Dear colleague,

A calculation of a $1s^2$ ion with orbital angular momenta up to $L$ omits part of the correlation energy. The nine problems below determine that part at second order in $1/Z$, with error bounds, and evaluate it for your ion, Ca$^{18+}$.

The premises are two nonrelativistic electrons in the singlet ground state, a fixed point nucleus of charge $Z$, and Coulomb forces. Let $a_0$ be the Bohr radius and $E_h$ the hartree. With lengths in units of $a_0/Z$ and energies in units of $Z^2E_h$,

$$H=H_0+\frac{1}{Z\,r_{12}},\qquad H_0=\sum_{i=1,2}\Big(-\frac12\nabla_i^2-\frac1{r_i}\Big).$$

The ground state of $H_0$ is $\psi_0=e^{-r_1-r_2}/\pi$, with eigenvalue $-1$. In ordinary units, perturbation theory gives

$$E=\big(-Z^2+E_1Z+E_2+\dots\big)E_h,\qquad E_1=\langle\psi_0|r_{12}^{-1}|\psi_0\rangle=\frac58 .$$

By the high-$Z$ limit I mean this series taken through $E_2$. For the partial wave $l$ I write $\lambda=l+\tfrac12$ and $\varepsilon=1/\lambda$.

## Problem 1. One minimum principle for each partial wave

Split $E_2$ into contributions $E_{2,l}$, and show that each one with $l\ge1$ is the minimum of a functional.

**Solution.** The first-order function obeys $(H_0+1)\psi_1=-(r_{12}^{-1}-E_1)\psi_0$, and $E_2=\langle\psi_0|r_{12}^{-1}-E_1|\psi_1\rangle$. Expand in Legendre polynomials of the angle $\theta$ between the two position vectors:

$$\frac1{r_{12}}=\sum_l V_lP_l(\cos\theta),\qquad V_l=\frac{r_<^{\,l}}{r_>^{\,l+1}},\qquad \psi_1=\psi_0\sum_l f_l(r_1,r_2)P_l(\cos\theta).$$

Here $r_<$ and $r_>$ are the smaller and the larger radius. The constant $E_1$ belongs to $l=0$. For $l\ge1$, with $\partial_i=\partial/\partial r_i$ and $l(l+1)=\lambda^2-\tfrac14$, the first-order equation becomes $Af_l=-V_l$, where

$$A=-\frac12\sum_i\Big[\partial_i^2+\Big(\frac2{r_i}-2\Big)\partial_i\Big]+U,\qquad U=\frac{\lambda^2-\frac14}{2}\Big(\frac1{r_1^2}+\frac1{r_2^2}\Big).$$

The angular average of $P_lP_{l'}$ is $\delta_{ll'}/(2\lambda)$. Hence $E_2=\sum_lE_{2,l}$, and for $l\ge1$

$$E_{2,l}=\langle V_lf_l\rangle,\qquad \langle u\rangle\equiv\frac8\lambda\int_0^\infty\!\!\int_0^\infty r_1^2r_2^2\,e^{-2(r_1+r_2)}\,u\;dr_1dr_2 .$$

Integration by parts shows that $A$ is symmetric with this weight and that

$$\langle fAf\rangle=\Big\langle\tfrac12(\partial_1f)^2+\tfrac12(\partial_2f)^2+Uf^2\Big\rangle\ge\langle Uf^2\rangle\ge0 .\tag{1}$$

For real $f$ with finite $\langle fAf\rangle$, define the Hylleraas functional $J[f]=\langle fAf+2V_lf\rangle$. Substituting $V_l=-Af_l$ gives

$$J[f]-E_{2,l}=\big\langle(f-f_l)A(f-f_l)\big\rangle\ge0 .\tag{2}$$

So $E_{2,l}$ is the minimum of $J$, and an error in $f$ enters $J$ quadratically. The choice $f=0$ shows that $E_{2,l}$ is negative.

## Problem 2. Coordinates suited to large $l$

Rewrite $V_l$, $A$ and $J$ in the variables $s=r_1+r_2$ and $t=\ln(r_1/r_2)$.

**Solution.** Put $c=\cosh(t/2)$ and $\tau=\tanh(t/2)$, so that $c^{-2}=1-\tau^2$ and $r_{1,2}=\tfrac12s(1\pm\tau)$. Then $r_1r_2=s^2/(4c^2)$ and $dr_1dr_2=s\,ds\,dt/(4c^2)$, which give

$$V_l=\frac{2c}{s}\,e^{-\lambda|t|},\qquad \langle u\rangle=\frac1{8\lambda}\int_0^\infty ds\,s^5e^{-2s}\int_{-\infty}^\infty\frac{dt}{c^6}\,u .$$

The chain rule gives $\partial_1=\partial_s+r_1^{-1}\partial_t$ and $\partial_2=\partial_s-r_2^{-1}\partial_t$. The combinations that arise are

$$\frac1{r_1}+\frac1{r_2}=\frac{4c^2}{s},\qquad \frac1{r_1}-\frac1{r_2}=-\frac{2\sinh t}{s},\qquad \frac1{r_1^2}+\frac1{r_2^2}=\frac{8c^2\cosh t}{s^2}.$$

With them,

$$A=\frac{4c^2\cosh t}{s^2}\Big(\lambda^2-\frac14-\partial_t^2\Big)-\partial_s^2+\Big(2-\frac{4c^2}{s}\Big)\partial_s+\frac{2\sinh t}{s}\Big(\partial_s-1+\frac{2c^2}{s}\Big)\partial_t .\tag{3}$$

With subscripts $s$ and $t$ for partial derivatives, the gradient form (1) yields

$$J[f]=\Big\langle f_s^2-\frac{2\sinh t}{s}f_sf_t+\frac{4c^2\cosh t}{s^2}\Big[f_t^2+\Big(\lambda^2-\frac14\Big)f^2\Big]+\frac{4c}{s}e^{-\lambda|t|}f\Big\rangle .\tag{4}$$

The source $V_l$ decays over $|t|\sim1/\lambda$, so the variable to hold fixed as $l$ grows is $x=\lambda t$.

## Problem 3. The leading term

Solve $Af_l=-V_l$ to lowest order in $\varepsilon$ at fixed $x$. Find the energy, and relate the solution to the electron–electron cusp.

**Solution.** Insert $f=\varepsilon^2s\,g(x)$ and $t=\varepsilon x$ in (3), and let $\varepsilon\to0$. With a prime for $d/dx$, what remains is

$$4(g-g'')=-2e^{-|x|}.$$

The source contains no delta function, so $g'$ is continuous at $x=0$. The solution that decays on both sides is

$$g=-\tfrac14(1+|x|)\,e^{-|x|},\qquad g'=\tfrac14x\,e^{-|x|}.$$

From here on, integrals over $x$ or $t$ without limits run over the whole real line. The formula $\int_0^\infty y^ne^{-2y}dy=n!/2^{n+1}$ gives $\int_0^\infty s^5e^{-2s}ds=15/8$ and

$$\int e^{-|x|}g\,dx=-\frac38,\qquad \int(g'^2+g^2)\,dx=\frac3{16}.$$

To lowest order, therefore,

$$\langle V_lf\rangle=\frac{\varepsilon^4}{8}\cdot\frac{15}{8}\cdot2\cdot\Big(-\frac38\Big)=-\frac{45}{256}\,\lambda^{-4}.$$

For the cusp, multiply the expansion of $1/r_{12}$ by $r_1^2+r_2^2-2r_1r_2\cos\theta$ and use the Legendre recurrence. The coefficient of $P_l$ in $r_{12}$ comes out as

$$\frac{s}{4c}\,e^{-\lambda|t|}\Big[\frac{e^{-|t|}}{\lambda+1}-\frac{e^{|t|}}{\lambda-1}\Big].$$

Its leading term at fixed $x$ is $2\varepsilon^2s\,g$. The high partial waves of $\psi_1$ thus agree at leading order with those of the cusp term $\tfrac12r_{12}\psi_0$.

## Problem 4. The next term

Evaluate $J$ for the trial function $\tilde f=\varepsilon^2s\,g(x)$ through order $\lambda^{-6}$.

**Solution.** Call the value $J_l$. Insert $\tilde f_s=\varepsilon^2g$ and $\tilde f_t=\varepsilon s\,g'$ in (4), integrate over $s$, and use $c^{-4}\cosh t=1-\tau^4$:

$$J_l=\frac{15}{64}\varepsilon^4\int\Big\{4(1-\tau^4)(g'^2+g^2)+\varepsilon^2\big(c^{-6}-1+\tau^4\big)g^2-2\varepsilon\,\frac{\sinh t}{c^6}\,gg'+\frac{4e^{-|x|}g}{c^5}\Big\}dx .$$

The term in $gg'$ can be integrated by parts, using

$$\frac{d}{dt}\frac{\sinh t}{c^6}=(1-\tau^2)^2(1-5\tau^2).$$

It then joins the other term in $\varepsilon^2g^2$:

$$J_l=\frac{15}{64}\varepsilon^4\int\Big\{4(1-\tau^4)(g'^2+g^2)+\varepsilon^2p\,g^2+4c^{-5}e^{-|x|}g\Big\}dx,\tag{5}$$

where $p=1-10\tau^2+15\tau^4-6\tau^6$.

Now expand at fixed $x$, with $\tau^4=O(t^4)$, $p=1+O(t^2)$ and $c^{-5}=1-\tfrac58t^2+O(t^4)$. At order $\varepsilon^0$ the integral is $\tfrac34-\tfrac32=-\tfrac34$, which reproduces $-45/256$. At order $\varepsilon^2$ it is

$$\int g^2dx-\frac52\int x^2e^{-|x|}g\,dx=\frac5{32}+\frac52\cdot\frac5{16}=\frac{15}{16}.$$

Multiplying by $15/64$ gives the first two terms of $J_l$, which I denote by $\mathcal E_l$:

$$\mathcal E_l=-\frac{45}{256}\,\lambda^{-4}+\frac{225}{1024}\,\lambda^{-6}.\tag{6}$$

To identify these with the first two terms of $E_{2,l}$, we need bounds on $J_l-\mathcal E_l$ and on $J_l-E_{2,l}$.

## Problem 5. The error of the expansion

Show that $J_l-\mathcal E_l$ lies between zero and a negative multiple of $\lambda^{-8}$.

**Solution.** Subtracting (6) from (5) leaves

$$J_l-\mathcal E_l=-\frac{15}{64}\varepsilon^4\int\Big\{4\tau^4(g'^2+g^2)+\varepsilon^2(1-p)g^2+4\Big(c^{-5}-1+\frac58t^2\Big)e^{-|x|}|g|\Big\}dx .$$

Since $|\tau|\le|t|/2$, we have $\tau^4\le t^4/16$. In $1-p=\tau^2(10-15\tau^2+6\tau^4)$ the bracket lies between 1 and 10, so $0\le1-p\le\tfrac52t^2$.

For the third term, differentiate twice:

$$\frac{d^2}{dt^2}\Big(c^{-5}-1+\frac58t^2\Big)=\frac54\big(1-c^{-5}+6\tau^2c^{-5}\big).$$

Bernoulli's inequality gives $1-c^{-k}\le\tfrac12k\tau^2$ for $k\ge2$, so the right side lies between 0 and $\tfrac{85}{32}t^2$. Integrating twice from $t=0$ gives

$$0\le c^{-5}-1+\tfrac58t^2\le\tfrac{85}{384}t^4 .$$

All three terms in the braces are therefore nonnegative. Their upper bounds require the integrals

$$\int x^4(g'^2+g^2)\,dx=\frac{63}{32},\qquad \int x^2g^2dx=\frac7{32},\qquad \int x^4e^{-|x|}|g|\,dx=\frac{21}{16}.$$

The result is

$$-K_1\lambda^{-8}\le J_l-\mathcal E_l\le0,\qquad K_1=\frac{15}{64}\Big(\frac14\cdot\frac{63}{32}+\frac52\cdot\frac7{32}+\frac{85}{96}\cdot\frac{21}{16}\Big),\tag{7}$$

with $K_1=$ 0.5159.

## Problem 6. The error of the trial function

Bound $J_l-E_{2,l}$ by means of the residual $R=A\tilde f+V_l$, and so enclose $E_{2,l}$ for $l\ge2$.

**Solution.** The difference $\delta=\tilde f-f_l$ obeys $A\delta=R$. The Cauchy–Schwarz inequality and (1) give

$$\langle\delta A\delta\rangle^2=\langle\delta R\rangle^2\le\langle U\delta^2\rangle\langle R^2/U\rangle\le\langle\delta A\delta\rangle\langle R^2/U\rangle .$$

Together with (2), this means

$$0\le J[\tilde f]-E_{2,l}\le\langle R^2/U\rangle .\tag{8}$$

Write $\tilde f=sG$, with $G=\varepsilon^2g$ and $G_t=\tfrac14t\,e^{-|x|}$. Because $G_t$ is continuous, $R$ contains no delta function. Equation (3) gives $R=a/s+b$, where

$$a=2c(1-c\cosh t)\,e^{-|x|}-c^2(4+\cosh t)\,G+(4c^2+2)\sinh t\;G_t,$$

$$b=2G-2\sinh t\;G_t .$$

Under the weight $s^5e^{-2s}$ the variable $s$ has mean 3 and variance $3/2$. The integral over $s$ therefore yields

$$\langle R^2/U\rangle=\frac{15}{256\,\lambda(\lambda^2-\frac14)}\int\frac{(a+3b)^2+\frac32b^2}{c^8\cosh t}\,dt .$$

In terms of $\tau$,

$$\frac{a+3b}{c^4}=-2\big(1-c^{-3}+\tau^2\big)e^{-|x|}+2\tau^3t\,e^{-|x|}+(1-9\tau^2+6\tau^4)\,G .$$

The first term lies between $-\tfrac54t^2e^{-|x|}$ and 0, and the second between 0 and $t^2e^{-|x|}$. Their sum is thus at most $\tfrac54t^2e^{-|x|}$ in magnitude. The polynomial that multiplies $G$ lies between $-19/8$ and 1, so its magnitude is below $5/2$. Using also $|\sinh t|/c^4\le|t|$ in $b$, we obtain

$$\frac{|a+3b|}{c^4}\le\frac58\varepsilon^2(1+|x|+2x^2)\,e^{-|x|},\qquad \frac{|b|}{c^4}\le\frac12\varepsilon^2(1+|x|+x^2)\,e^{-|x|}.$$

The squares of the right sides integrate over $x$ to $\tfrac{675}{128}\varepsilon^4$ and $\tfrac{13}{8}\varepsilon^4$. Finally, $\cosh t\ge1$, $dt=\varepsilon\,dx$, and $\lambda^2/(\lambda^2-\tfrac14)\le25/24$ for $l\ge2$. Hence

$$\langle R^2/U\rangle\le K_2\lambda^{-8},\qquad K_2=\frac{25}{24}\cdot\frac{15}{256}\Big(\frac{675}{128}+\frac32\cdot\frac{13}{8}\Big),$$

with $K_2=$ 0.4706. The sum $K_1+K_2=$ 0.9865 is less than 1, so (7) and (8) combine into

$$\boxed{E_{2,l}=-\frac{45}{256}\,\lambda^{-4}+\frac{225}{1024}\,\lambda^{-6}-\eta_l\,\lambda^{-8},\qquad 0\le\eta_l\le1,\quad l\ge2.}\tag{9}$$

## Problem 7. No odd powers

Equation (9) excludes $\lambda^{-5}$ and $\lambda^{-7}$. Show that no odd power of $1/\lambda$ occurs at any order of the asymptotic series.

**Solution.** Put $f=\varepsilon^2s\,\gamma(s,x)$ and multiply $Af=-V_l$ by $s$. At fixed $x$, each of $c$, $\cosh t$, $\lambda^2$, $\partial_t^2=\varepsilon^{-2}\partial_x^2$ and $\sinh t\,\partial_t=\varepsilon^{-1}\sinh(\varepsilon x)\,\partial_x$ is even in $\varepsilon$. By (3), the equation takes the form

$$\big[4(1-\partial_x^2)+\varepsilon^2A_1+\varepsilon^4A_2+\dots\big]\gamma=-2\cosh(\varepsilon x/2)\,e^{-|x|}.$$

Each operator $A_k$ preserves evenness in $x$ and maps polynomials in $s$ to polynomials in $s$.

Try $\gamma=g+\varepsilon^2g_1+\varepsilon^4g_2+\dots$ and proceed by induction. At each order, $(1-\partial_x^2)g_n$ equals a polynomial in $s$ and $|x|$ times $e^{-|x|}$. For $x>0$ this equation has a solution of the same form, and adding a multiple of $e^{-x}$ makes its slope vanish at $x=0$. The even continuation of that solution is $g_n$.

Stop after $g_N$. Then $sR$ is bounded by $\varepsilon^{2N+2}$ times a polynomial in $s$ and $|x|$ times $e^{-(1-2\varepsilon)|x|}$, because the coefficients in (3) grow no faster than $e^{2|t|}$. The argument that led to (8) applies to this trial function too, and shows that its $J$ differs from $E_{2,l}$ by $O(\lambda^{-4N-8})$.

By (4), that $J$ is $\varepsilon^4$ times an integral over $s$ and $x$ whose integrand is even in $\varepsilon$. The exponential decay permits expansion term by term, which produces even powers. Since $N$ is arbitrary, every odd coefficient of $E_{2,l}$ vanishes.

## Problem 8. The tail

Sum the omitted contributions, $T_L=\sum_{l>L}E_{2,l}$, for $L\ge1$, and bound the remainder.

**Solution.** Put $X=L+1$. The omitted values $\lambda=X+\tfrac12,\,X+\tfrac32,\dots$ are the midpoints of unit intervals that start at $X$. The midpoint form of the Euler–Maclaurin formula gives

$$S_n\equiv\sum_{l>L}\lambda^{-n}=\frac{X^{1-n}}{n-1}-\frac{n}{24}X^{-n-1}+\frac{7n(n+1)(n+2)}{5760}X^{-n-3}-\dots$$

The derivatives of $\lambda^{-n}$ alternate in sign and vanish at infinity, so each remainder lies between zero and the first omitted term. With numbers $\vartheta_i$ between 0 and 1,

$$S_4=\frac1{3X^3}-\frac1{6X^5}+\frac{7\vartheta_1}{48X^7},\qquad S_6=\frac1{5X^5}-\frac{\vartheta_2}{4X^7},\qquad S_8=\frac{\vartheta_3}{7X^7}.$$

Insert these in the sum of (9). The coefficient of $X^{-5}$ receives one part from summing the leading term and one from the new term:

$$\frac{45}{256}\cdot\frac16+\frac{225}{1024}\cdot\frac15=\frac{30}{1024}+\frac{45}{1024}=\frac{75}{1024}.$$

None of the three remainders contributes positively to $T_L$. Their total magnitude is at most

$$\Big(\frac{45}{256}\cdot\frac7{48}+\frac{225}{1024}\cdot\frac14+\frac17\Big)X^{-7}.$$

The bracket equals 0.2234, which is less than $1/4$. Therefore

$$\boxed{T_L=-\frac{15}{256}(L+1)^{-3}+\frac{75}{1024}(L+1)^{-5}-\frac{\kappa_L}{4}(L+1)^{-7},\qquad 0\le\kappa_L\le1.}\tag{10}$$

## Problem 9. Ca$^{18+}$ in the high-$Z$ limit

Take $Z=$ 20. Suppose you want the error from angular truncation in the second-order ionization energy to stay below $\Delta=$ 0.1 meV. The orbital basis is taken to be radially complete for each $l\le L$. Which $L$ suffices with no correction, with the first term of (10), and with both terms?

**Solution.** By the addition theorem, $P_l(\cos\theta)$ is a sum of products of spherical harmonics of degree $l$, one for each electron. Since $H_0$ does not mix different $l$, the basis reproduces the zeroth and first orders and gives $E_2-T_L$ in place of $E_2$.

The one-electron ion Ca$^{19+}$ has the energy $-\tfrac12Z^2E_h$. Through second order, the ionization energy of Ca$^{18+}$ is thus

$$I=\Big(\frac{Z^2}{2}-\frac58Z-E_2\Big)E_h .$$

Its first two terms amount to 5102 eV, and your target is a fraction 2.0 × 10⁻⁸ of that. The truncated calculation gives an $I$ that is too low by $|T_L|E_h$, an amount independent of $Z$. The table lists the parts of $T_LE_h$ from (10), all in meV.

| $L$ | $X^{-3}$ term | $X^{-5}$ term | Sum of both | Bound on remainder |
|---|---|---|---|---|
| 2 | -59.052 | 8.202 | -50.851 | 3.11 |
| 3 | -24.913 | 1.946 | -22.966 | 0.415 |
| 4 | -12.755 | 0.638 | -12.118 | 0.0871 |
| 5 | -7.382 | 0.256 | -7.125 | 0.0243 |
| 6 | -4.648 | 0.119 | -4.530 | 0.00826 |
| 7 | -3.114 | 0.061 | -3.053 | 0.00324 |

For $X\ge2$ the second term of (10) exceeds the bound on the remainder. The errors of the three procedures are therefore at most $\tfrac{15}{256}X^{-3}E_h$, $\tfrac{75}{1024}X^{-5}E_h$ and $\tfrac14X^{-7}E_h$. Requiring each to be below $\Delta$ gives the following cutoffs.

- With no correction, $L=$ 25 suffices. One partial wave fewer leaves an error of at least 0.102 meV, which misses the target.
- With the first term added, $L=$ 7 suffices. One partial wave fewer leaves at least 0.110 meV, which also misses it.
- With both terms added, $L=$ 4 suffices.

For a calculation that stops at $L=4$, the true second-order correction to $I$ lies between 12.118 and 12.205 meV. The first term alone would add 12.755 meV and overshoot by at least 0.55 meV. With both terms you add 12.118 meV, and the ionization energy of Ca$^{18+}$ through second order then lies at most 0.0871 meV above your corrected value.

Each added term of (10) makes the error bound fall more steeply with $L$, from $(L+1)^{-3}$ with no correction to $(L+1)^{-5}$ with the first term and $(L+1)^{-7}$ with both. The plot shows these three bounds on the truncation error of the second-order $I$, which do not depend on $Z$, as continuous functions of $L$. The first integers at which they lie below your target of $\Delta=$ 0.1 meV are $L=$ 25, 7 and 4, respectively.

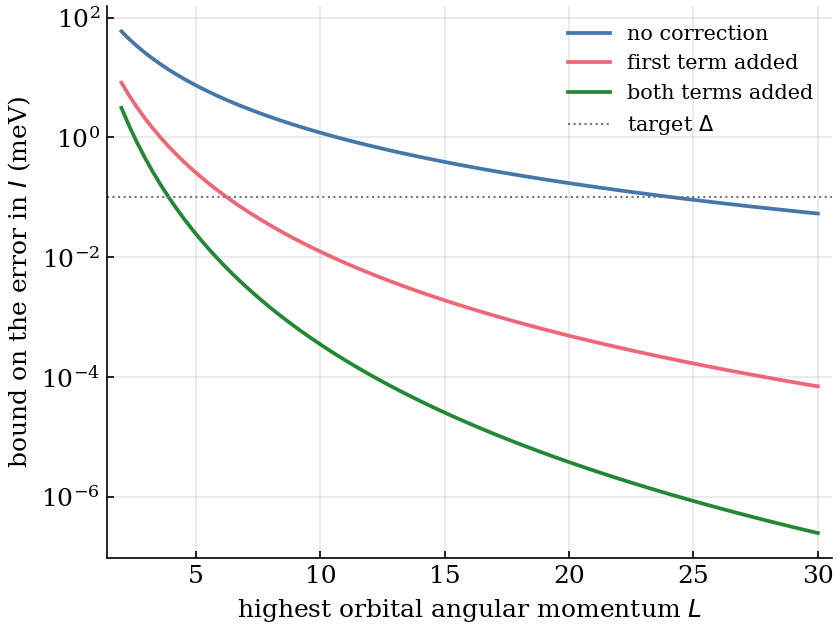

